\section*{The Karplus--Luttinger conductivity in nine problems}

\paragraph{Conventions.}
The electrons are independent, carry the charge $-e$ with $e>0$, and move in a perfect crystal of dimension $d=2$ or $3$. Exchange and spin-orbit coupling are part of the periodic Hamiltonian $H$, and there is no orbital magnetic field. The cell-periodic states $|n\rangle=|u_{n\mathbf k}\rangle$, normalised in one cell, are eigenstates of $H(\mathbf k)=e^{-i\mathbf k\cdot\mathbf r}He^{i\mathbf k\cdot\mathbf r}$ with energies $E_n$. The index $n$ includes spin. We write $E_{nm}=E_n-E_m$, $f_n=f(E_n)$ for the Fermi function, $\partial_\mu=\partial/\partial k_\mu$, and $\int_k$ for $\int d^dk/(2\pi)^d$ over a primitive cell of the reciprocal lattice. The velocity operator is $v^\mu=\partial_\mu H(\mathbf k)/\hbar$. A uniform electric field $\boldsymbol{\mathcal E}$ drives the current density $j_\mu=\sigma_{\mu\nu}\mathcal E_\nu$, summed over $\nu$.

Products of velocity matrix elements are split into real and imaginary parts,
\begin{equation}\label{PQ}
v^\mu_{nm}v^\nu_{mn}=P^{\mu\nu}_{nm}+iQ^{\mu\nu}_{nm}.
\end{equation}
Since the velocity is Hermitian, exchanging $n$ with $m$, or $\mu$ with $\nu$, conjugates this product. Thus $P$ is even and $Q$ is odd under either exchange.

\subsection*{1. On the squared energy denominator}

\textbf{Problem.} For a nondegenerate band define the Berry connection $A_\mu=i\langle n|\partial_\mu n\rangle$ and the curvature $\Omega^z_n=\partial_xA_y-\partial_yA_x$. Express the curvature through velocity matrix elements.

\textbf{Solution.} Differentiate $H(\mathbf k)|n\rangle=E_n|n\rangle$ and project on a state $m\ne n$:
\begin{equation}\label{deriv}
\langle m|\partial_\mu n\rangle=\frac{\hbar v^\mu_{mn}}{E_{nm}}.
\end{equation}
The second derivatives cancel in the curl, which leaves $\Omega^z_n=-2\,\mathrm{Im}\langle\partial_xn|\partial_yn\rangle$. Insert a complete set of states between bra and ket. Normalisation makes $\langle n|\partial_\mu n\rangle$ imaginary, so the term $m=n$ is real and drops out. Each of the two derivatives brings one denominator from \eqref{deriv}:
\begin{equation}\label{omega}
\Omega^z_n=-2\hbar^2\,\mathrm{Im}\sum_{m\ne n}\frac{v^x_{nm}v^y_{mn}}{E_{nm}^2}.
\end{equation}
Every state occurs once as a bra and once as a ket, so the phases chosen for the states cancel. Because $Q$ is odd, any two bands contribute opposite amounts to each other's curvature.

\subsection*{2. On putting a uniform field into a periodic problem}

\textbf{Problem.} Let the one-electron density matrix $\rho(\mathbf k)$ relax towards $\rho_0=f(H(\mathbf k))$ with a single time $\tau$; this is our premise for scattering. Find the static conductivity to first order in the field.

\textbf{Solution.} The vector potential $-\boldsymbol{\mathcal E}t$ preserves the periodicity and replaces $\mathbf k$ by $\mathbf k-e\boldsymbol{\mathcal E}t/\hbar$. With this moving wave vector as the label, the equation of motion is
\begin{equation}\label{motion}
\frac{\partial\rho}{\partial t}-\frac{e}{\hbar}\mathcal E_\nu\partial_\nu\rho
=-\frac{i}{\hbar}[H(\mathbf k),\rho]-\frac{\rho-\rho_0}{\tau}.
\end{equation}
Put $\rho=\rho_0+\delta\rho$ and $\Gamma=\hbar/\tau$. In the steady state, to first order,
\begin{equation}\label{steady}
(\Gamma+iE_{nm})\,\delta\rho_{nm}=e\mathcal E_\nu(\partial_\nu\rho_0)_{nm}.
\end{equation}
Differentiating $[H(\mathbf k),\rho_0]=0$ gives
\begin{equation}
(\partial_\nu\rho_0)_{nm}=\hbar v^\nu_{nm}\,\frac{f_n-f_m}{E_{nm}}.
\end{equation}
For equal energies, first-order perturbation of $f(H)$ gives the same expression with the quotient read as $f'(E_n)$.

The current is $j_\mu=-e\int_k\sum_{n,m}v^\mu_{mn}\delta\rho_{nm}$. It contains the factor
\begin{equation}
\frac{P-iQ}{\Gamma+iE_{nm}}
=\frac{\Gamma P-E_{nm}Q-i(\Gamma Q+E_{nm}P)}{\Gamma^2+E_{nm}^2}.
\end{equation}
The imaginary part is odd under $n\leftrightarrow m$, while $(f_n-f_m)/E_{nm}$ is even, so it cancels in the sum. What remains is
\begin{equation}\label{kubo}
\sigma_{\mu\nu}=-e^2\hbar\int_k\sum_{n,m}\frac{f_n-f_m}{E_{nm}}\,
\frac{\Gamma P^{\mu\nu}_{nm}-E_{nm}Q^{\mu\nu}_{nm}}{\Gamma^2+E_{nm}^2}.
\end{equation}
A crystal without relaxation, in a field switched on as $e^{t/\tau}$, has $\partial\,\delta\rho/\partial t=\delta\rho/\tau$ and obeys the same equation \eqref{steady}. Hence \eqref{kubo} is also the Kubo formula of the perfect crystal with switching rate $1/\tau$.

\subsection*{3. On where the relaxation time goes}

\textbf{Problem.} Extract the Hall part of \eqref{kubo}, take $\tau\to\infty$, and bound the difference made by a finite $\tau$. Identify the velocity that carries the Hall current.

\textbf{Solution.} The terms $n=m$ give the Drude conductivity $e^2\tau\int_k\sum_n(-f')v^\mu_{nn}v^\nu_{nn}$. It grows with $\tau$, but like every term with $P$ it is symmetric in $\mu$ and $\nu$. From here on $\sigma_{xy}$ denotes the antisymmetric part of the tensor. With a fourfold axis along $z$ this is the whole $xy$ component, because the rotation turns $\sigma_{xy}$ into $-\sigma_{yx}$. The terms with $Q$ give
\begin{equation}\label{pair}
\sigma_{xy}(\tau)=e^2\hbar\int_k\sum_{n\ne m}(f_n-f_m)\,
\frac{Q^{xy}_{nm}}{E_{nm}^2+\Gamma^2}.
\end{equation}
Pairs of equally occupied states drop out. Exchanging the indices in the term with $f_m$ turns $f_n-f_m$ into $2f_n$. For $\Gamma\to0$, comparison with \eqref{omega} yields the Karplus--Luttinger formula
\begin{equation}\label{KL}
\sigma_{xy}=-\frac{e^2}{\hbar}\sum_n\int\frac{d^dk}{(2\pi)^d}\,f_{n\mathbf k}\,\Omega^z_n(\mathbf k).
\end{equation}
It contains the Bloch states and their occupations, and no $\tau$.

For the bound take zero temperature, and let the separation of an occupied and an empty level at the same $\mathbf k$ be at least $\Delta>0$. A finite $\Gamma$ multiplies each term by $E_{nm}^2/(E_{nm}^2+\Gamma^2)$, so it lowers the magnitude of that term by a fraction of at most
\begin{equation}\label{bound}
\epsilon=\frac{\Gamma^2}{\Delta^2+\Gamma^2}.
\end{equation}
Independence of $\tau$ therefore holds term by term up to relative order $(\hbar/\tau\Delta)^2$.

Equation \eqref{KL} has the form $j_x=-e\int_k\sum_nf_n\,\delta v_x$ with $\delta v_x=(e/\hbar)\mathcal E_y\Omega^z_n$. Cyclic permutation of the axes supplies the other components of this anomalous velocity:
\begin{equation}
\delta\mathbf v_n=\frac{e}{\hbar}\,\boldsymbol{\mathcal E}\times\boldsymbol\Omega_n.
\end{equation}
It is perpendicular to the field, so the field does no work on this current. 

\subsection*{4. On why exchange is not enough}

\textbf{Problem.} Show that $\sigma_{xy}$ vanishes in a crystal with time-reversal symmetry, and also in a collinear ferromagnet without spin-orbit coupling.

\textbf{Solution.} Let an antiunitary operator $\Theta$ commute with $H$ and with $\mathbf r$. Then $\Theta H(\mathbf k)\Theta^{-1}=H(-\mathbf k)$. The energies at $\pm\mathbf k$ agree, and the states at $-\mathbf k$ can be chosen as $\Theta|n\rangle$. Differentiation gives $\Theta v^\mu(\mathbf k)\Theta^{-1}=-v^\mu(-\mathbf k)$, hence
\begin{equation}
v^\mu_{nm}(-\mathbf k)=-v^\mu_{nm}(\mathbf k)^*,\qquad
Q^{xy}_{nm}(-\mathbf k)=-Q^{xy}_{nm}(\mathbf k).
\end{equation}
The integrand of \eqref{pair} is odd in $\mathbf k$, and the integral is zero. Time reversal is one such $\Theta$.

For the ferromagnet take $H=p^2/2m_e+V(\mathbf r)+U(\mathbf r)S_z$ with real periodic $V$ and $U$. The exchange term breaks time reversal. However, $H$ is real in the basis of position and $S_z$, so complex conjugation serves as $\Theta$, and again $\sigma_{xy}=0$. A spin-orbit term containing $L_zS_z$ removes this symmetry, because $L_z$ is imaginary in that basis.

\subsection*{5. On why a curl has a nonzero integral}

\textbf{Problem.} For a filled, isolated band in two dimensions, show that $\sigma_{xy}$ is an integer times $e^2/h$.

\textbf{Solution.} Write $\mathbf k=q_1\mathbf b_1+q_2\mathbf b_2$ with primitive reciprocal vectors ordered so that $(\mathbf b_1\times\mathbf b_2)_z>0$. Choose smooth states on the line $q_2=0$ with $u(1,0)=e^{-i\mathbf b_1\cdot\mathbf r}u(0,0)$, and continue them along $q_2$ by parallel transport, $A_2=0$. Here $A_1$ and $A_2$ are the components of the connection along $q_1$ and $q_2$. This choice is smooth on the whole unit square, and $u(1,q_2)=e^{-i\mathbf b_1\cdot\mathbf r}u(0,q_2)$ holds for every $q_2$.

The edges $q_2=0$ and $q_2=1$ describe the same Bloch states, so they differ by a phase:
\begin{equation}
u(q_1,1)=e^{i\chi(q_1)}e^{-i\mathbf b_2\cdot\mathbf r}u(q_1,0),\qquad
A_1(q_1,1)=A_1(q_1,0)-\chi'(q_1).
\end{equation}
The condition along $q_1$ makes $e^{i\chi}$ periodic. Therefore $\chi(1)-\chi(0)=2\pi C$ with an integer $C$, the Chern number. Stokes' theorem gives
\begin{equation}\label{chern}
\int\Omega^z\,d^2k=\int_0^1\bigl[A_1(q_1,0)-A_1(q_1,1)\bigr]dq_1=2\pi C.
\end{equation}
Insert this in \eqref{KL} with $f=1$ and use $h=2\pi\hbar$:
\begin{equation}\label{quant}
\sigma_{xy}=-C\,\frac{e^2}{h}.
\end{equation}
A nonzero $C$ thus means that the phases cannot be chosen smooth and periodic in both directions. If several filled bands touch one another but a gap separates them from the empty ones, transport an orthonormal basis of the filled space. The connection becomes a trace, $e^{i\chi}$ becomes the determinant of the unitary matrix linking the two edges, and \eqref{quant} follows again.

\subsection*{6. On doing without eigenvectors}

\textbf{Problem.} Let $H(\mathbf k)=D_0+\mathbf D\cdot\hat{\boldsymbol\sigma}$, with Pauli matrices $\hat\sigma_1,\hat\sigma_2,\hat\sigma_3$ and $D=|\mathbf D|>0$. Find the curvatures of the bands $E_\pm=D_0\pm D$. Apply the result to the square-lattice model $D_0=0$, $\mathbf D=(\sin k_x,\sin k_y,M+\cos k_x+\cos k_y)$ in dimensionless units, with $M>0$.

\textbf{Solution.} The band projectors are $\Pi_\pm=(1\pm\mathbf D\cdot\hat{\boldsymbol\sigma}/D)/2$, and $v^x_{+-}v^y_{-+}=\mathrm{tr}(\Pi_+v^x\Pi_-v^y)$. The term $D_0$ has no interband elements. The imaginary part of the trace comes from the two products of three Pauli matrices, for which $\mathrm{tr}(\hat\sigma_j\hat\sigma_l\hat\sigma_p)=2i\varepsilon_{jlp}$. They add up to $\hbar^2Q^{xy}_{+-}=\mathbf D\cdot(\partial_x\mathbf D\times\partial_y\mathbf D)/D$. With $E_{+-}=2D$, equation \eqref{omega} becomes
\begin{equation}\label{two}
\Omega^z_\pm=\mp\frac{\mathbf D\cdot(\partial_x\mathbf D\times\partial_y\mathbf D)}{2D^3}.
\end{equation}
So $\Omega^z_-\,d^2k$ is half the oriented solid angle swept by $\mathbf D/D$, and the Chern number $C_-$ of the lower band counts how often this unit vector covers the sphere.

For the lattice model,
\begin{equation}\label{lattice}
\Omega^z_-=\frac{\cos k_x+\cos k_y+M\cos k_x\cos k_y}{2D^3}.
\end{equation}
Count the points that map to the north pole. The first two components of $\mathbf D$ vanish at $(0,0)$, $(\pi,0)$, $(0,\pi)$ and $(\pi,\pi)$, with Jacobian signs $+,-,-,+$. The third component there is $M+2$, $M$, $M$ and $M-2$. For $0<M<2$ the first three points count, so $C_-=-1$ and the filled lower band has $\sigma_{xy}=+e^2/h$. For $M>2$ all four count and $C_-=0$. Numerical integration of \eqref{lattice} at $M=1$ gives $C_-=-1.0000$.

\subsection*{7. On the natural unit in an fcc crystal}

\textbf{Problem.} Reduce \eqref{KL} to two-dimensional slices for an fcc lattice with $z$ along $[001]$. Use an assumed model lattice constant $a=0.35$ nm. What mean Berry flux per slice corresponds to a conductivity $\sigma_*=-2200$ S/cm, prescribed as a datum of the exercise?

\textbf{Solution.} The reciprocal lattice is generated by $(2,0,0)$, $(0,2,0)$ and $(1,1,1)$ in units of $2\pi/a$. A square prism of side $4\pi/a$ and height $2\pi/a$ is therefore a primitive cell, and each of its sections at fixed $k_z$ is a periodic two-dimensional zone. Define
\begin{equation}
C(k_z)=\frac{1}{2\pi}\sum_n\int f_n\,\Omega^z_n\,dk_x\,dk_y,
\end{equation}
and let $\bar C$ be its mean over the height of the prism. Then
\begin{equation}\label{slices}
\sigma_{xy}=-\frac{e^2}{h}\int_0^{2\pi/a}\frac{dk_z}{2\pi}\,C(k_z)=-\frac{e^2}{ha}\,\bar C.
\end{equation}
The unit is $e^2/ha=1107$ S/cm, and the prescribed value corresponds to $\bar C=1.99$. In an insulator $C(k_z)$ is an integer by Problem 5, and it is constant because it is continuous. Where a slice cuts a Fermi surface, the flux is taken over part of the zone and the argument of Problem 5 does not apply. For a metal, a value of $\bar C$ near an integer is thus no proof of quantisation.

\subsection*{8. On a metal that can be integrated by hand}

\textbf{Problem.} Consider a model ferromagnet at zero temperature, magnetised along $+z$. The magnetic moment of an electron is opposite to its spin, so the minority spin has $S_z=+1/2$, with angular momenta in units of $\hbar$. Keep a minority-spin doublet made from $d_{xz}$ and $d_{yz}$ orbitals, in the basis $L_z=\pm1$. Take the limit of large exchange splitting, in which $\xi\,\mathbf L\cdot\mathbf S$ reduces to $\lambda\hat\sigma_3$ with $\lambda=\xi/2>0$. Let
\begin{equation}\label{model}
D_0=-\gamma(k_\perp^2+k_z^2),\qquad
\mathbf D=\bigl(\beta\gamma(k_x^2-k_y^2),\;2\beta\gamma k_xk_y,\;\lambda\bigr),
\end{equation}
where $k_\perp^2=k_x^2+k_y^2$, $\gamma>0$ and $0<\beta<1$. The off-diagonal element $\beta\gamma(k_x-ik_y)^2$ makes the model invariant under rotations about $z$. The Fermi energy is $-W$, with $W>\lambda$. Assume that the crystal would have $\sigma_{xy}=0$ with the doublet filled, and that the empty states lie inside the first Brillouin zone. Reduce $\sigma_{xy}$ to one integral.

\textbf{Solution.} Subtracting the filled doublet replaces $f_n$ by $-(1-f_n)$ in \eqref{KL}. We therefore need the flux through the empty states, with the opposite prefactor $+e^2/\hbar$. Put $s=\gamma k_\perp^2$, so that $D=(\beta^2s^2+\lambda^2)^{1/2}$. Equation \eqref{two} gives the curvature, and from it the flux through a disc about the $k_z$ axis:
\begin{equation}\label{flux}
\Omega^z_\pm=\mp\frac{2\beta^2\gamma^2\lambda k_\perp^2}{D^3},\qquad
\Phi_\pm=\mp2\pi\int_0^s\frac{\beta^2\lambda s'\,ds'}{D(s')^3}
=\mp2\pi\Bigl(1-\frac{\lambda}{D}\Bigr).
\end{equation}

At fixed $k_z$ let $w=W-\gamma k_z^2$. A state is empty if $s\mp D<w$. The left side increases with $s$, since $dD/ds<1$, so the empty states form discs. The upper band has a disc for $w>-\lambda$, the lower band for $w>\lambda$. Squaring the boundary condition gives $(1-\beta^2)s^2-2ws+w^2-\lambda^2=0$, with roots
\begin{equation}\label{roots}
s_\pm=\frac{w\pm R}{1-\beta^2},\qquad R=\sqrt{\beta^2w^2+(1-\beta^2)\lambda^2}.
\end{equation}
On the two rims $D$ takes the values
\begin{equation}
D_\pm=\pm(s_\pm-w)=\frac{R\pm\beta^2w}{1-\beta^2},\qquad
\frac{1}{D_\pm}=\frac{R\mp\beta^2w}{\beta^2w^2+\lambda^2}.
\end{equation}
Define $g=-(\Phi_++\Phi_-)/2\pi$, with zero flux for an absent disc. Then
\begin{equation}\label{gdef}
g(w)=\begin{cases}
\dfrac{2\beta^2\lambda w}{\beta^2w^2+\lambda^2}, & w\ge\lambda,\\[2ex]
1-\dfrac{\lambda(R-\beta^2w)}{\beta^2w^2+\lambda^2}, & |w|<\lambda,\\[2ex]
0, & w\le-\lambda,
\end{cases}
\end{equation}
and
\begin{equation}\label{sigmodel}
\sigma_{xy}=-\frac{e^2}{h}\int\frac{dk_z}{2\pi}\,g(W-\gamma k_z^2).
\end{equation}
The fluxes cancel where both bands are empty, so $g$ comes from the region where the upper band is empty and the lower one is filled. The curvature $\Omega^z_+$ has one sign there, which makes $g\ge0$ and $\sigma_{xy}<0$. Reversing the magnetisation reverses $\lambda$. This leaves the energies unchanged and reverses the curvatures in \eqref{flux}, and with them $\sigma_{xy}$.

\subsection*{9. On applying the formula to fcc nickel}

\textbf{Problem.} The spin moment of fcc Ni is $0.57\,\mu_B$ per atom (compiled value, Ekholm 2018). Use it as the zero-temperature moment of the model of Problem 8, on the fcc lattice of Problem 7. Assume that the majority states are full and that the whole spin moment is due to holes in the doublet, each contributing $\mu_B$. Take the assumed model parameters $W=0.5$ eV, $\lambda=50$ meV and $\beta=0.5$. Find $\sigma_{xy}$, and bound the effect of an assumed relaxation time $\tau=50$ fs.

\textbf{Solution.} With four atoms per cubic cell and a moment $m_s$ per atom, the hole density is $n_h=4m_s/(\mu_Ba^3)=53.2$ nm$^{-3}$. This fixes $\gamma$. Introduce
\begin{equation}
k_0=\sqrt{W/\gamma},\qquad t=k_z/k_0,\qquad y=1-t^2,\qquad \eta=\lambda/W,
\end{equation}
together with $r=[\beta^2y^2+(1-\beta^2)\eta^2]^{1/2}$. The discs of the lower and upper bands close at $t_1=\sqrt{1-\eta}$ and $t_2=\sqrt{1+\eta}$. Each disc has the area $\pi s_\pm/\gamma$. Summing the areas from \eqref{roots} over both signs of $k_z$ gives
\begin{equation}\label{density}
n_h=\frac{k_0^3N}{4\pi^2},\qquad
N=\int_0^{t_1}\frac{2y\,dt}{1-\beta^2}+\int_{t_1}^{t_2}\frac{(y+r)\,dt}{1-\beta^2}.
\end{equation}
For $\eta=0.10$ we find $N=1.78$, so that $k_0=10.6$ nm$^{-1}$ and $\gamma=4.48$ meV\,nm$^2$.

Next check that the holes fit into the zone. On the outer Fermi surface $\gamma|\mathbf k|^2=W+D$, which is largest at $k_z=0$. The radius there is $\sqrt{s_+/\gamma}=15.0$ nm$^{-1}$. This is smaller than the distance to the nearest zone face, $\sqrt3\,\pi/a=15.5$ nm$^{-1}$, as Problem 8 requires.

In the same variables \eqref{gdef} and \eqref{sigmodel} read
\begin{equation}\label{final}
\sigma_{xy}=-\frac{e^2}{h}\,\frac{k_0}{\pi}\,G,
\end{equation}
\begin{equation}
G=\int_0^{t_1}\frac{2\beta^2\eta y\,dt}{\beta^2y^2+\eta^2}
+\int_{t_1}^{t_2}\Bigl[1-\frac{\eta(r-\beta^2y)}{\beta^2y^2+\eta^2}\Bigr]dt.
\end{equation}
Numerical integration gives $G=0.286$ and
\begin{equation}
\sigma_{xy}=-373\ \mathrm{S/cm}.
\end{equation}
By \eqref{slices} this is a mean flux $\bar C=0.337$ per slice. It has the sign of the prescribed $\sigma_*$ and $17$ percent of its magnitude. The moment is the one datum of nickel that has entered. The conductivity rests on the assumed $a$, $W$, $\lambda$ and $\beta$ and on the single doublet \eqref{model}, so it is the model's value and not that of the metal.

Finally, the two bands are separated by $2D\ge2\lambda$, so \eqref{bound} applies with $\Delta=2\lambda$. All contributions to \eqref{pair} have the same sign in this model, and the bound on each term carries over to the integral:
\begin{equation}
1-\epsilon\le\frac{\sigma_{xy}(\tau)}{\sigma_{xy}}\le1,\qquad
\epsilon=\frac{\Gamma^2}{4\lambda^2+\Gamma^2}.
\end{equation}
The assumed $\tau$ gives $\Gamma=13.2$ meV. Within the relaxation premise \eqref{motion}, the Hall conductivity of the model then differs from its Karplus--Luttinger value by at most $1.7$ percent, for this and for every longer relaxation time.

The ratio $\sigma_{xy}(\tau)/\sigma_{xy}$, found by integrating \eqref{pair} with $W=0.5$ eV, $\lambda=50$ meV and $\beta=0.5$, is plotted against $\tau$ together with its lower bound $1-\epsilon$. The bound falls to $1/2$ at $\tau=\hbar/2\lambda=6.6$ fs, while the ratio stays higher because the bands are separated by more than $2\lambda$ away from the $k_z$ axis. Both curves approach $1$ as $\tau$ grows, and at the assumed $\tau=50$ fs the actual reduction is only $0.36$ percent.

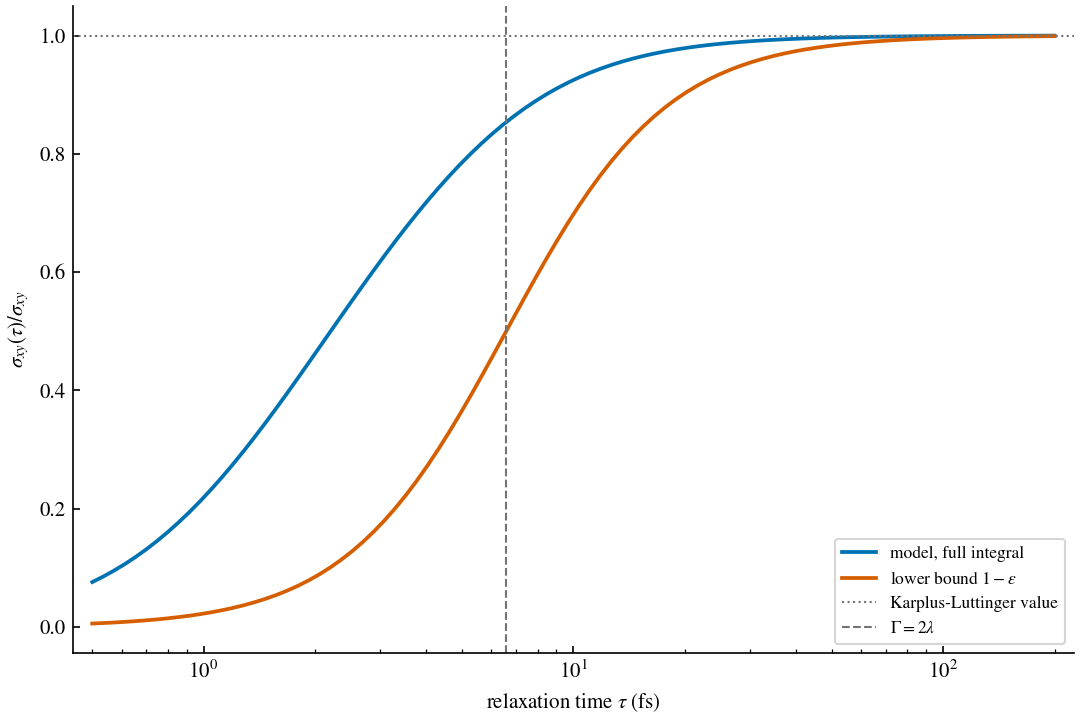

